\section*{Question: Which pressure sets the equilibrium yield of a diluted single-source precursor?}

I am drawing an equilibrium deposition diagram for silicon carbide grown from methylsilane,
\begin{equation*}
\mathrm{CH_3SiH_3(g)} \rightleftharpoons \mathrm{SiC(s)} + 3\,\mathrm{H_2(g)} .
\end{equation*}
My feed is methylsilane in argon at a mole fraction $y=0.01$. The reactor is held at $T=1000$~K and at a total pressure $P$ that I can set. I treat the gases as ideal and allow no other reaction. Given the equilibrium constant $K$, what fraction $x$ of the precursor ends up as solid, and at what reactor pressure is that fraction one half? Argon does not appear in the reaction, so may I leave it out and work with $P$? If not, how far off would I be?

\section*{Answer}

You may not. In a large excess of argon the yield is set by the partial pressure of the precursor in the feed, $p_0=yP$. Putting $P$ in its place makes the half-yield reactor pressure too low by a factor of about $1/y$, which is $100$ for your feed.

\subsection*{Premises and notation}

Write the reaction as
\begin{equation*}
\mathrm{A(g)} \rightleftharpoons \mathrm{S(s)} + m\,\mathrm{B(g)} ,
\end{equation*}
where A is the precursor, S the solid and B the released gas. Your case is $m=3$ with $\mathrm{B}=\mathrm{H_2}$, and $m>1$ is meant unless another value is stated. The yield $x$ is the fraction of the A fed that has become solid. The results hold under four premises:
\begin{itemize}
\item The system reaches equilibrium at fixed temperature $T$ and fixed total pressure $P$.
\item The gas is an ideal mixture of A, B and inert argon, and the feed contains no B.
\item The solid is a pure phase of unit activity, with a chemical potential taken as independent of pressure.
\item No other gas species and no other solid forms.
\end{itemize}
Each gas has the chemical potential $\mu_i=\mu_i^\circ+RT\ln(p_i/p^\circ)$, where $p_i$ is its partial pressure, $R$ the gas constant and $p^\circ=100$~kPa the standard pressure. The Gibbs energy of reaction is then $\mu_{\mathrm S}+m\mu_{\mathrm B}-\mu_{\mathrm A}=RT\ln(Q/K)$, with
\begin{equation}
Q=\frac{(p_{\mathrm B}/p^\circ)^m}{p_{\mathrm A}/p^\circ},
\qquad
K=\exp\!\left(-\frac{\Delta_{\mathrm r}G^\circ}{RT}\right).
\tag{1}
\end{equation}
Here $\Delta_{\mathrm r}G^\circ$ is the standard Gibbs energy of reaction per mole of A. Both $Q$ and $K$ are pure numbers, and equilibrium means $Q=K$.

\subsection*{A wrong attempt}

\textbf{The calculation in this section is wrong, and so is its answer.} Its lines carry the letter W.

Start with the stoichiometry. For each mole of precursor fed, the amounts in moles at yield $x$ are
\begin{equation}
\mathrm{A}:\ 1-x, \qquad \mathrm{B}:\ mx, \qquad \mathrm{S}:\ x .
\tag{W1}
\end{equation}
Argon takes no part in the reaction, the argument goes, so drop it and turn the amounts into pressures with the reactor pressure:
\begin{equation}
p_{\mathrm A}=(1-x)\,P, \qquad p_{\mathrm B}=mx\,P .
\tag{W2}
\end{equation}
Insert these in $Q=K$:
\begin{equation}
\frac{(mx)^m}{1-x}\left(\frac{P}{p^\circ}\right)^{m-1}=K .
\tag{W3}
\end{equation}
Set $x=1/2$ and solve for the reactor pressure:
\begin{equation}
P_{1/2}^{\mathrm{wrong}}=2p^\circ\left(\frac{K}{m^m}\right)^{1/(m-1)} .
\tag{W4}
\end{equation}
For methylsilane the wrong answer is therefore that half the precursor deposits at a total pressure of $2p^\circ\sqrt{K/27}$.

\subsection*{The symptom}

Line (W4) has the dimension of a pressure, and (W3) gives a yield that rises as the pressure falls, as Le Chatelier's principle requires of a reaction that makes more gas molecules than it consumes. Neither of these checks exposes the fault.

What gives it away is that \emph{the feed fraction $y$ appears nowhere in the answer}. Let $y$ tend to zero at fixed $P$, so that the feed becomes pure argon. Line (W3) keeps the same $x$, and (W2) keeps a hydrogen pressure of $3xP$, although the supply of hydrogen atoms has vanished.

Dalton's law turns this into a contradiction at any $y$. The partial pressures must add up to $P$, so (W2) leaves for the argon
\begin{equation*}
p_{\mathrm{Ar}}=P-(1-x)P-mxP=-(m-1)\,xP<0 .
\end{equation*}
At the claimed half-yield point with $m=3$, the methylsilane has the pressure $P/2$, the hydrogen $3P/2$ and the argon $-P$. The hydrogen alone exceeds the total pressure.

The material balance shows how much hydrogen there can be. Complete conversion of one mole of your feed gives $3y$ moles of $\mathrm{H_2}$ in $1+2y$ moles of gas. The hydrogen pressure thus cannot exceed $3yP/(1+2y)=0.0294\,P$, and the attempt claims $51$ times that amount at half conversion.

\subsection*{The faulty line}

The fault is in (W2). Line (W1) is correct, and (W3) and (W4) follow from (W2) by correct algebra.

Line (W1) counts moles \emph{per mole of precursor fed}. A partial pressure is $P$ times the number of moles \emph{per mole of gas present}, and the gas present includes the argon. Line (W2) treats the two counts as the same. It omits the ratio of precursor fed to gas present, which is $y$ in a large excess of argon. The pressure that multiplies $1-x$ and $mx$ should have been $yP=p_0$.

The omitted factor enters the numerator of $Q$ $m$ times and the denominator once. The attempt therefore overstates $Q$ by $y^{-(m-1)}$ in the dilute limit. For $m=1$ the factor cancels, and both routes give $x=K/(1+K)$; for $m>1$ it remains.

\subsection*{The mended derivation}

Take one mole of feed, made of $y$ moles of A and $1-y$ moles of argon. At yield $x$ the gas holds $y(1-x)$ moles of A, $mxy$ moles of B and the unchanged argon. The number of moles of gas is
\begin{equation}
D=y(1-x)+mxy+(1-y)=1+(m-1)xy .
\tag{2}
\end{equation}
Multiplying each mole fraction by $P$ and writing $p_0=yP$ gives
\begin{equation}
p_{\mathrm A}=\frac{(1-x)\,p_0}{D},\qquad
p_{\mathrm B}=\frac{mx\,p_0}{D},\qquad
p_{\mathrm{Ar}}=\frac{(1-y)\,P}{D}.
\tag{3}
\end{equation}
None of these is negative, and by (2) they add up to $P$, so the symptom is gone. The equilibrium condition becomes
\begin{equation}
Q=\frac{(mx)^m}{1-x}\left(\frac{p_0}{D\,p^\circ}\right)^{m-1}=K .
\tag{4}
\end{equation}
At fixed $y$ and $P$, the quotient $Q$ runs from zero at $x=0$ to infinity as $x\to1$, and it rises all the way because
\begin{equation}
\frac{\mathrm d\ln Q}{\mathrm dx}
=\frac{m}{x}+\frac{1}{1-x}-\frac{(m-1)^2y}{D}
=\frac{1}{x(1-x)}+\frac{m-1}{xD}>0 .
\tag{5}
\end{equation}
Equation (4) therefore has one root between 0 and 1. The Gibbs energy $G$ per mole of feed obeys $\mathrm dG/\mathrm dx=yRT\ln(Q/K)$, which is negative below that root and positive above it. The root is thus the minimum of $G$.

A large inert excess means $(m-1)y\ll1$. In the limit $y\to0$ at fixed $p_0$ we have $D\to1$, and (4) becomes the \textbf{dilution law}
\begin{equation}
\boxed{\ \frac{(mx)^m}{1-x}\left(\frac{p_0}{p^\circ}\right)^{m-1}=K\ }
\tag{6}
\end{equation}
At $x=1/2$ its left side is $m^m\,[p_0/(2p^\circ)]^{m-1}$. Half the precursor is therefore deposited at the \textbf{feed partial pressure}
\begin{equation}
\boxed{\ p_{1/2}=2p^\circ\left(\frac{K}{m^m}\right)^{1/(m-1)}\ }
\qquad (m>1).
\tag{7}
\end{equation}
This is the expression in (W4), now attached to the right pressure. The corresponding reactor pressure in the dilute limit is $p_{1/2}/y$. Keeping $D=1+(m-1)y/2$ in (4) gives the half-yield reactor pressure at any feed fraction:
\begin{equation}
P_{1/2}=\frac{p_{1/2}}{y}\left[1+\frac{(m-1)y}{2}\right].
\tag{8}
\end{equation}
For $y=1$ and $m=3$ this is $2p_{1/2}$, so (W4) is wrong for an undiluted feed as well.

To remove $K$ from the dilution law, define the reduced pressure $s=p_0/p_{1/2}$. Dividing (6) by $K$ and using (7) gives
\begin{equation}
(2s)^{m-1}x^m=1-x .
\tag{9}
\end{equation}
Call the root of this equation $X(s)$. Logarithmic differentiation yields
\begin{equation}
\frac{\mathrm d\ln X}{\mathrm d\ln s}=-\frac{(m-1)(1-X)}{m(1-X)+X} ,
\tag{10}
\end{equation}
which lies between $-(m-1)/m$ and zero. Lowering $p_0$ thus raises the yield, whether you do it by pumping down or by adding argon at fixed $P$. More than half the precursor deposits when $p_0<p_{1/2}$.

The same slope bounds the error of setting $D=1$. Equation (4) is (9) with $s$ replaced by $s/D$, and $D$ lies between 1 and $1+(m-1)y$. The root $x$ of (4) therefore satisfies
\begin{equation}
1<\frac{x}{X(s)}<\bigl[1+(m-1)y\bigr]^{(m-1)/m} .
\tag{11}
\end{equation}
For your feed, the yield from (4) exceeds that from the dilution law by less than $1.33$ percent of the latter, whatever the value of $K$.

\subsection*{The size of the error for methylsilane in argon}

With $m=3$, equations (7) and (9) read
\begin{equation}
p_{1/2}=2p^\circ\sqrt{\frac{K}{27}},
\qquad
4s^2x^3+x=1 .
\tag{12}
\end{equation}
Substitute $x=\sinh\theta/(\sqrt3\,s)$. The identity $4\sinh^3\theta+3\sinh\theta=\sinh3\theta$ turns the cubic into $\sinh3\theta=3\sqrt3\,s$, so
\begin{equation}
X(s)=\frac{1}{\sqrt3\,s}\,
\sinh\!\left[\frac13\operatorname{arsinh}\bigl(3\sqrt3\,s\bigr)\right].
\tag{13}
\end{equation}
The dilution law gives the yield $X(s)$. The wrong attempt evaluates the same function at $P/p_{1/2}=s/y$ and gets $X(s/y)$, which is smaller because $X$ is a decreasing function.

A sideways shift by the factor $1/y=100$ is all that separates the wrong curve from the dilution law when the yield is plotted against $P/p_{1/2}$ on a logarithmic axis, here for $m=3$ and $y=0.01$. The attempt falls through one half at $P=p_{1/2}$, where deposition is in fact almost complete, and the dilution law does so only at $P=p_{1/2}/y$. The curve from (4), with $D$ kept, can hardly be told from that of the dilution law.

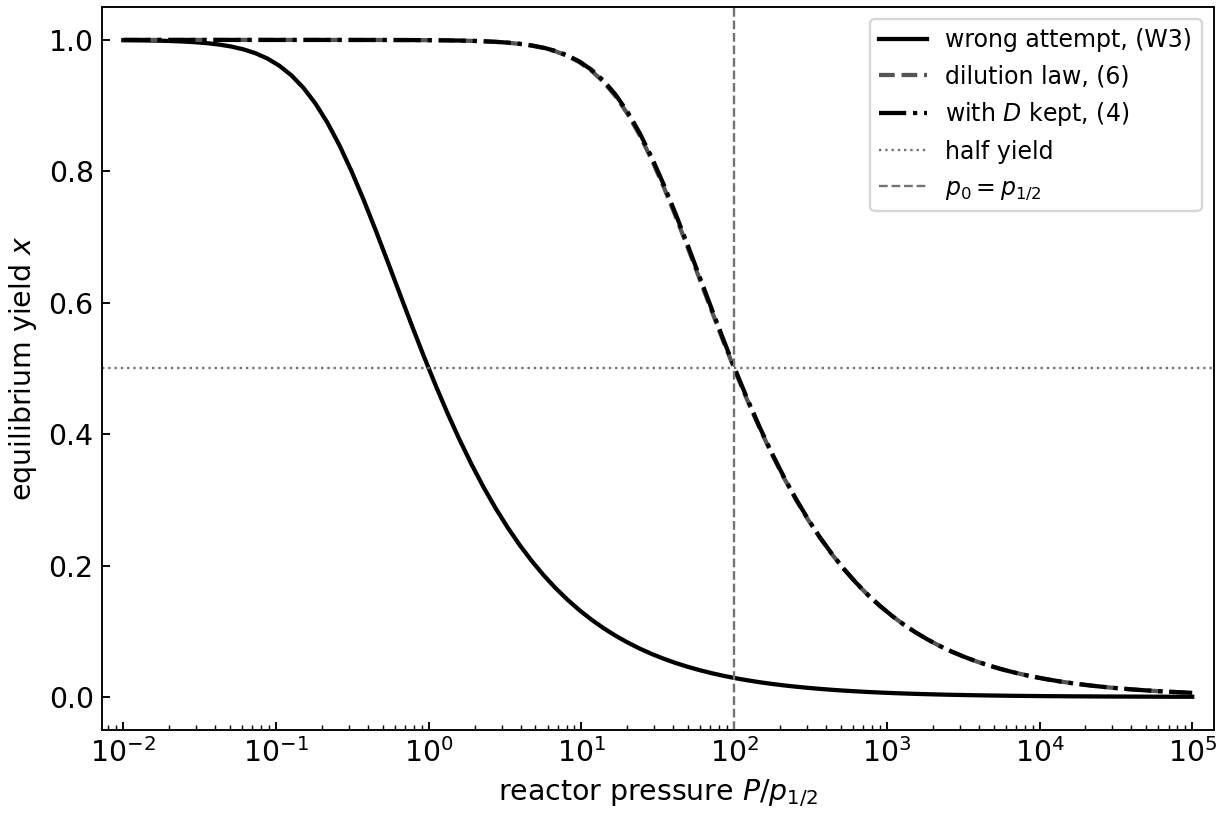

\textbf{Half-yield pressure.} Dividing (8) by (W4) gives
\begin{equation}
\frac{P_{1/2}}{P_{1/2}^{\mathrm{wrong}}}=\frac{1+y}{y}=101 .
\tag{14}
\end{equation}
Of this, a factor $1/y=100$ comes from confusing $P$ with $p_0$, and a factor $1+y=1.01$ from the growth in the amount of gas. The ratio contains neither $K$ nor $T$.

\textbf{Yield.} With the reactor pressure measured in units of $p_{1/2}$, the yields for $y=0.01$ need no value of $K$ either:

\begin{center}
\begin{tabular}{ccccc}
\hline
$P/p_{1/2}$ & $s$ & wrong, (W3) & dilution law, (6) & with $D$ kept, (4) \\
\hline
$1$ & $0.010$ & $0.5000$ & $0.9996$ & $0.9996$ \\
$10$ & $0.10$ & $0.1296$ & $0.9641$ & $0.9654$ \\
$100$ & $1.0$ & $0.0290$ & $0.5000$ & $0.5025$ \\
$1000$ & $10$ & $0.0063$ & $0.1296$ & $0.1298$ \\
\hline
\end{tabular}
\end{center}

In the first row the attempt predicts that half the precursor survives, whereas the dilution law leaves $0.040$ percent. In the third row the dilution law gives one half and the attempt gives $2.9$ percent, too low by a factor of $17.3$.

\textbf{The two limits.} For large $s$ the yield is small, and the cubic in (12) gives $X\simeq(2s)^{-2/3}$. The ratio of the wrong yield to that of the dilution law then tends to $y^{2/3}=0.0464$. For small $s$ the yield approaches 1, and the unconverted fraction is $1-X=4s^2X^3\simeq4s^2$. When $s/y$ is small too, the attempt overstates the unconverted fraction by a factor that tends to $1/y^2=10000$.

As a case of the second limit, take a model reaction with $m=3$ and an assumed constant given by $\log_{10}K=10$, run with your feed at $P=100$~kPa. The numbers that follow belong to this model and are not data for methylsilane. Here $s=2.6 \times 10^{-7}$; the pressure $p_{1/2}$ serves as a scale, and the ideal-gas premise is needed at the working pressure $P$. The dilution law leaves an unconverted fraction of $2.7 \times 10^{-13}$, and the attempt leaves $2.7 \times 10^{-9}$. Both yields are close to 1, so in this model the slip shows in the leftover precursor while the deposited amount hardly changes.

\textbf{Equivalent error in the thermochemistry.} Multiplying (W3) by $y^{m-1}$ turns it into (6) with $K$ replaced by $Ky^{m-1}$. By (1), the slip thus acts like a spurious addition to the standard Gibbs energy of reaction of
\begin{equation}
\delta\bigl(\Delta_{\mathrm r}G^\circ\bigr)=(m-1)\,RT\ln\frac1y .
\tag{15}
\end{equation}
For $m=3$, your feed and $T=1000$~K, this is $76.6$~kJ/mol, in the direction that disfavours deposition.

\textbf{The deposition diagram.} Solving (12) for the reactor pressure gives the contour of yield $x$ in a large excess of argon:
\begin{equation}
P=\frac{p_{1/2}}{y}\sqrt{\frac{1-x}{4x^3}} .
\tag{16}
\end{equation}
On axes $\ln y$ and $\ln P$ at fixed temperature, these contours are parallel straight lines of slope $-1$. The wrong attempt lacks the factor $1/y$ and draws them as lines of constant $P$. On a diagram of $\ln P$ against $T$ for your fixed feed, it places each contour too low by $\ln(1/y)$, a factor of $100$ in pressure, at every temperature.